## Minimum-energy crossing point between spin states

**Conventions.** $E_1(\mathbf q)$ and $E_2(\mathbf q)$ are the Born–Oppenheimer energies of two electronic states with total spins $S_1\neq S_2$, obtained from a spin-free electronic Hamiltonian. The vector $\mathbf q$ holds the $n$ internal coordinates. Gradients are $\mathbf g_i=\nabla E_i$ and Hessians are $\mathbf H_i$. The energy difference and its gradient are

$$\Delta=E_1-E_2,\qquad \mathbf y=\nabla\Delta=\mathbf g_1-\mathbf g_2 .$$

The set $\Delta=0$ is the crossing seam. The minimum-energy crossing point (MECP) is the point of lowest energy on it. Both energies are assumed twice continuously differentiable, and $\mathbf y\neq 0$ at the seam points considered.

### Problem 1. How many conditions define the seam?

Show that a crossing between states of different spin requires one condition on the nuclear coordinates, and find the dimension of the seam for a bent triatomic molecule.

**Solution.** In a basis of two real, orthonormal states $\Psi_1,\Psi_2$, the electronic Hamiltonian has the eigenvalues

$$E_\pm=\frac{H_{11}+H_{22}}2\pm\sqrt{\Big(\frac{H_{11}-H_{22}}2\Big)^2+H_{12}^2}.$$

They coincide when $H_{11}=H_{22}$ and $H_{12}=0$. A spin-free Hamiltonian commutes with $\hat S^2$, so

$$0=\langle\Psi_1|[\hat H,\hat S^2]|\Psi_2\rangle=\hbar^2\,[S_2(S_2+1)-S_1(S_1+1)]\,H_{12}.$$

The bracket is nonzero for $S_1\neq S_2$; for a singlet and a triplet it equals 2. Hence $H_{12}=0$ at every geometry, and the single condition $E_1=E_2$ remains.

Where $\mathbf y\neq0$, the implicit function theorem makes the seam a smooth surface of dimension $n-1$. A bent triatomic molecule has $n=3$ internal coordinates, so its singlet–triplet seam is two-dimensional.

### Problem 2. The gradient condition

Find the first-order condition for an MECP, and relate the directions of the two gradients to the multiplier that appears in it.

**Solution.** Let $\mathbf q(\tau)$ be a curve in the seam that passes through the MECP at $\tau=0$ with velocity $\mathbf v$. Since $\Delta$ stays zero along the curve, $\mathbf y\cdot\mathbf v=0$. Conversely, every $\mathbf v$ with $\mathbf y\cdot\mathbf v=0$ is the velocity of such a curve, because the seam is smooth. The energy is stationary along all these curves:

$$\frac{dE_1}{d\tau}\Big|_0=\mathbf g_1\cdot\mathbf v=0\quad\text{whenever}\quad \mathbf y\cdot\mathbf v=0 .$$

A vector orthogonal to everything that is orthogonal to $\mathbf y$ is a multiple of $\mathbf y$. There is therefore a number $\lambda$ with

$$\boxed{\;\mathbf g_1=\lambda(\mathbf g_1-\mathbf g_2)\;}\qquad\Longleftrightarrow\qquad(1-\lambda)\,\mathbf g_1+\lambda\,\mathbf g_2=0 .$$

The second form says that the MECP is a stationary point of the weighted energy

$$L(\mathbf q)=(1-\lambda)E_1(\mathbf q)+\lambda E_2(\mathbf q)=E_1-\lambda\Delta .$$

The two gradients lie on one line. Their relative direction follows from $\lambda$:

- For $0<\lambda<1$ both weights are positive, and the gradients point in opposite directions.
- For $\lambda<0$ or $\lambda>1$ the weights have opposite signs, and the gradients point in the same direction.
- For $\lambda=0$ the point is stationary on $E_1$; for $\lambda=1$ it is stationary on $E_2$.

Under an invertible change of coordinates with Jacobian $\mathbf J$, both gradients are multiplied by $\mathbf J^{T}$. The condition keeps its form with the same $\lambda$, so bond lengths and angles may be used as well as Cartesian displacements.

### Problem 3. The seam Hessian

A point satisfies the gradient condition. Find the matrix that decides whether it is a minimum on the seam, and show by an example that positive curvature of both surfaces does not suffice.

**Solution.** Take again a seam curve $\mathbf q(\tau)$ with velocity $\mathbf v$ and acceleration $\mathbf a$ at the point. On the seam $\Delta=0$, so $L=E_1$ along the whole curve. With $\lambda$ held at its value at the point,

$$\frac{d^2E_1}{d\tau^2}\Big|_0=\frac{d^2L}{d\tau^2}\Big|_0=\mathbf v^T\mathbf W\mathbf v+\nabla L\cdot\mathbf a=\mathbf v^T\mathbf W\mathbf v,\qquad \boxed{\;\mathbf W=(1-\lambda)\mathbf H_1+\lambda\mathbf H_2\;}$$

The acceleration term vanishes because $\nabla L=0$. The point is a strict local minimum on the seam if $\mathbf v^T\mathbf W\mathbf v>0$ for every nonzero $\mathbf v$ with $\mathbf y\cdot\mathbf v=0$. In coordinates that share one unit, the same information is in the projected matrix

$$\mathbf P\mathbf W\mathbf P,\qquad \mathbf P=\mathbf 1-\frac{\mathbf y\mathbf y^T}{\mathbf y^T\mathbf y},$$

which has a zero eigenvalue along $\mathbf y$ and the seam curvatures as its other eigenvalues.

*Example.* In dimensionless form let

$$E_1=\tfrac12(x^2+a z^2),\qquad E_2=\tfrac12\big[(x-1)^2+b z^2\big]+\varepsilon .$$

Setting $E_1=E_2$ gives the seam $x=\lambda-\tfrac12(a-b)z^2$ with $\lambda=\tfrac12+\varepsilon$. At $z=0$ the gradients are $(\lambda,0)$ and $(\lambda-1,0)$, so this $\lambda$ is the multiplier. The energy on the seam is

$$E_1=\tfrac12\big[\lambda-\tfrac12(a-b)z^2\big]^2+\tfrac12az^2=\tfrac12\lambda^2+\tfrac12\big[(1-\lambda)a+\lambda b\big]z^2+O(z^4).$$

Its curvature is the element of $\mathbf W$, not $a$ or $b$ alone. For $a=2$, $b=1$ and $\lambda=3$ it equals $-1$: the stationary point is a maximum along the seam, although both surfaces curve upward in every direction.

### Problem 4. Two paraboloids of equal curvature

Let both states have the same positive definite Hessian $\mathbf H$, with minima at $\mathbf 0$ and $\mathbf d\neq0$:

$$E_1=\tfrac12\mathbf q^T\mathbf H\mathbf q,\qquad E_2=\Delta E+\tfrac12(\mathbf q-\mathbf d)^T\mathbf H(\mathbf q-\mathbf d).$$

Find the MECP and its energy in terms of the offset $\Delta E$ and the reorganisation energy $r=\tfrac12\mathbf d^T\mathbf H\mathbf d$.

**Solution.** The quadratic terms cancel in the difference:

$$\Delta=\mathbf d^T\mathbf H\mathbf q-r-\Delta E,\qquad \mathbf y=\mathbf H\mathbf d .$$

The gradient condition reads $\mathbf H\mathbf q=\lambda\mathbf H\mathbf d$, so $\mathbf q=\lambda\mathbf d$: the MECP lies on the straight line through the two minima. Inserting this in $\Delta=0$ gives $2r\lambda=r+\Delta E$. With $E_1(\lambda\mathbf d)=\lambda^2r$ the result is

$$\boxed{\;\lambda=\frac{r+\Delta E}{2r},\qquad E_X=\frac{(r+\Delta E)^2}{4r}\;}$$

where $E_X$ is measured from the minimum of state 1. Measured from the minimum of state 2, the crossing energy is

$$E_X-\Delta E=\frac{(r-\Delta E)^2}{4r}=(1-\lambda)^2r .$$

To see that this is the lowest point of the whole seam, write any seam point as $\lambda\mathbf d+\mathbf v$ with $\mathbf d^T\mathbf H\mathbf v=0$. Then $E_1=\lambda^2r+\tfrac12\mathbf v^T\mathbf H\mathbf v\ge\lambda^2r$.

The gradients oppose each other when $|\Delta E|<r$ and point the same way when $|\Delta E|>r$. Differentiation gives $dE_X/d\Delta E=\lambda$, so the multiplier is also the sensitivity of the crossing energy to the offset.

### Problem 5. Unequal curvatures

Now let the Hessians $\mathbf H_1$ and $\mathbf H_2$ be different but both positive definite, with the minima and offset of Problem 4. Reduce the search for the MECP to one equation in $\lambda$, and show that a solution with positive definite $\mathbf W$ is the global minimum on the seam.

**Solution.** The gradient condition is $(1-\lambda)\mathbf H_1\mathbf q+\lambda\mathbf H_2(\mathbf q-\mathbf d)=0$. Where $\mathbf W$ is invertible,

$$\mathbf q(\lambda)=\lambda\,\mathbf W^{-1}\mathbf H_2\mathbf d .$$

The remaining equation is $\Delta(\mathbf q(\lambda))=0$. Differentiating the gradient condition with respect to $\lambda$ gives $\mathbf W\mathbf q'=\mathbf y$, and hence

$$\frac{d\Delta}{d\lambda}=\mathbf y^T\mathbf q'=\mathbf y^T\mathbf W^{-1}\mathbf y .$$

Let $\mathbf W$ be positive definite. If $\mathbf y$ vanished, the gradient condition would give $\mathbf g_1=\mathbf g_2=0$, which would place both minima at one point, contrary to $\mathbf d\neq0$. So $\Delta$ increases strictly with $\lambda$, and the interval of positive definite $\mathbf W$ contains at most one root.

At such a root, $L$ is a quadratic function with positive definite Hessian and its minimum at $\mathbf q(\lambda)$. Every seam point $\mathbf q$ then satisfies

$$E_1(\mathbf q)=L(\mathbf q)\ge L(\mathbf q(\lambda))=E_1(\mathbf q(\lambda)),$$

which proves the global minimum.

The ends $\lambda=0$ and $\lambda=1$ locate the root. With $r_i=\tfrac12\mathbf d^T\mathbf H_i\mathbf d$,

$$\Delta(\lambda=0)=-(r_2+\Delta E),\qquad \Delta(\lambda=1)=r_1-\Delta E .$$

The root lies between 0 and 1 when $-r_2<\Delta E<r_1$. If $\Delta E>r_1$, a root in the interval has $\lambda>1$.

### Problem 6. A Newton step from computed energies and derivatives

At a trial geometry $\mathbf q$ with trial multiplier $\lambda$, an electronic-structure calculation supplies $E_i$, $\mathbf g_i$ and $\mathbf H_i$ for both states. Derive the Newton step towards the MECP.

**Solution.** The equations to be solved are $\mathbf g_1-\lambda\mathbf y=0$ and $\Delta=0$. Linearise them in the step $\boldsymbol\delta$ and in the change of $\lambda$, and call the new multiplier $\lambda_+$:

$$\mathbf W\boldsymbol\delta-\lambda_+\mathbf y=-\mathbf g_1,\qquad \mathbf y^T\boldsymbol\delta=-\Delta .$$

Solve the first equation for $\boldsymbol\delta$ and insert it in the second. For invertible $\mathbf W$ and $\mathbf y^T\mathbf W^{-1}\mathbf y\neq0$,

$$\boxed{\;\lambda_+=\frac{\mathbf y^T\mathbf W^{-1}\mathbf g_1-\Delta}{\mathbf y^T\mathbf W^{-1}\mathbf y},\qquad \boldsymbol\delta=\mathbf W^{-1}(\lambda_+\mathbf y-\mathbf g_1)\;}$$

For the equal-curvature surfaces of Problem 4, $\mathbf W=\mathbf H$ and $\mathbf y=\mathbf H\mathbf d$. The formulas then give $\lambda_+=(r+\Delta E)/(2r)$ and $\mathbf q+\boldsymbol\delta=\lambda_+\mathbf d$, so one step reaches the MECP from any starting point.

A start at the minimum of state 2 with $\lambda=1$ has $\mathbf g_2=0$, $\mathbf y=\mathbf g_1$ and $\mathbf W=\mathbf H_2$. The first step simplifies to

$$\lambda_+=1-\frac{\Delta}{\mathbf g_1^T\mathbf H_2^{-1}\mathbf g_1},\qquad \boldsymbol\delta=(\lambda_+-1)\,\mathbf H_2^{-1}\mathbf g_1 .$$

### Problem 7. The singlet–triplet crossing of a model $\mathrm{SiH_2}$

State 1 is the singlet and state 2 the triplet. The coordinates are the two Si–H bond lengths and the H–Si–H angle. Each state is harmonic in them, without cross terms. All parameters in the following table are assumed, so the results belong to this model.

| Assumed parameter | Singlet | Triplet |
|---|---|---|
| Bond length at the minimum (Å) | 1.50 | 1.45 |
| Angle at the minimum (degrees) | 90 | 120 |
| Stretch constant $k_s$ of each bond (eV/Å²) | 12 | 13 |
| Bend constant $k_\theta$ (eV/rad²) | 4 | 3 |
| Energy of the minimum (eV) | 0 | 0.9 |

(a) Estimate the crossing with the singlet force constants in both states. (b) Find the MECP with the different force constants. (c) Check that it is a minimum on the seam. (d) Follow two Newton steps from the triplet minimum.

**Solution.** Let $s$ be the common displacement of both bonds and $t$ that of the angle, in radians, from the singlet minimum. The triplet minimum is at $s=d_s$, $t=d_t$. For equal bonds,

$$E_1=k_{1s}s^2+\tfrac12k_{1\theta}t^2,\qquad E_2=\Delta E+k_{2s}(s-d_s)^2+\tfrac12k_{2\theta}(t-d_t)^2 .$$

The stretch terms have no factor $\tfrac12$ because two bonds contribute.

**(a)** The reorganisation energy on the singlet surface is

$$r_1=k_{1s}d_s^2+\tfrac12k_{1\theta}d_t^2,$$

which gives 0.578 eV. Problem 4 then yields $\lambda=$ 1.28 and $E_X=$ 0.945 eV above the singlet minimum. The crossing has an angle of 128.3° and bonds of 1.436 Å.

**(b)** For diagonal Hessians, the formula for $\mathbf q(\lambda)$ in Problem 5 separates:

$$s=\frac{\lambda k_{2s}d_s}{W_s},\quad t=\frac{\lambda k_{2\theta}d_t}{W_\theta},\qquad W_s=(1-\lambda)k_{1s}+\lambda k_{2s},\quad W_\theta=(1-\lambda)k_{1\theta}+\lambda k_{2\theta}.$$

Since $\Delta E>r_1$, the root of $E_1=E_2$ must be sought at $\lambda>1$. It is $\lambda=$ 1.193, with

- an angle of 128.2° and bonds of 1.441 Å,
- an energy of 0.932 eV above the singlet minimum,
- an energy of 32.0 meV above the triplet minimum.

The crossing energy is lower than the estimate in (a). The gradients point in the same direction, with $\mathbf g_2=\frac{\lambda-1}{\lambda}\mathbf g_1$ and a ratio of 0.161. The MECP is at a wider angle than either minimum.

The energies $E_1$ and $E_2$, measured from the singlet minimum, are plotted against the H–Si–H angle, with both bonds held at their MECP length of 1.441 Å. The curves cross at 128.2°, beyond the lowest points of both, where both energies rise with the angle and the singlet rises much more steeply.

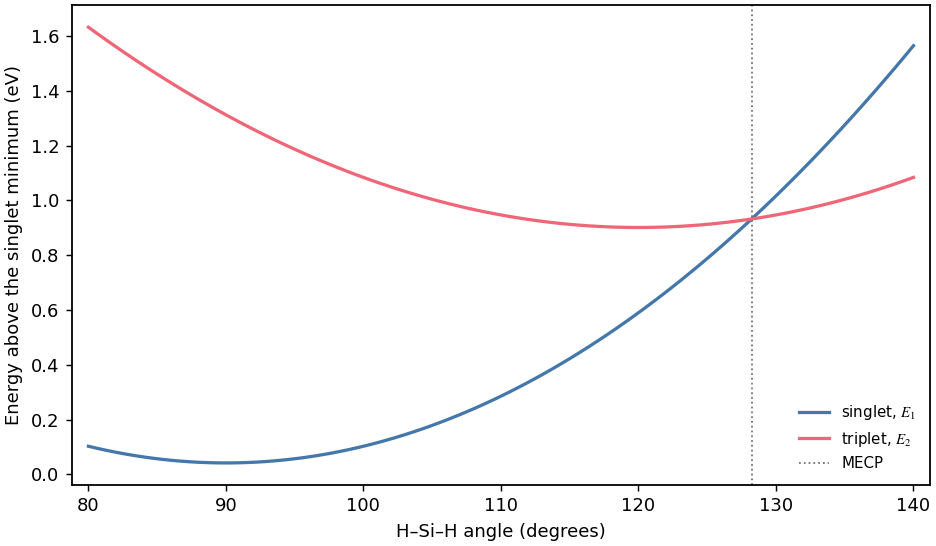

**(c)** At the root, $W_s=$ 13.2 eV/Å² and $W_\theta=$ 2.81 eV/rad². Both are positive, so $\mathbf W$ is positive definite and Problem 5 makes the point the global minimum on the model's seam.

The seam has two independent directions. Lengthening one bond by $\sigma$ and shortening the other by $\sigma$ has velocity $(1,-1,0)$, which is orthogonal to $\mathbf y=(y_s,y_s,y_\theta)$. The curvature with respect to $\sigma$ is $2W_s$, or 26.4 eV/Å². Lengthening both bonds together must be accompanied by a change of angle, with velocity $(1,1,-2y_s/y_\theta)$. The curvature with respect to $s$ is then

$$2W_s+4\Big(\frac{y_s}{y_\theta}\Big)^2W_\theta,$$

which equals 27.2 eV/Å².

**(d)** The start is the triplet minimum with $\lambda=1$. In the products of Problem 6 each stretch term counts twice, for example $\mathbf y^T\mathbf W^{-1}\mathbf y=2y_s^2/W_s+y_\theta^2/W_\theta$.

| Point | $\lambda$ | Bond (Å) | Angle (degrees) | $\Delta$ (meV) |
|---|---|---|---|---|
| Start | 1 | 1.4500 | 120.00 | −322 |
| After step 1 | 1.2120 | 1.4402 | 128.48 | 10.9 |
| After step 2 | 1.1926 | 1.4412 | 128.23 | 0.0082 |
| Root from (b) | 1.1926 | 1.4412 | 128.23 | 0 |

After the second step, the multiplier and both displacements agree with the root to within one part in a thousand.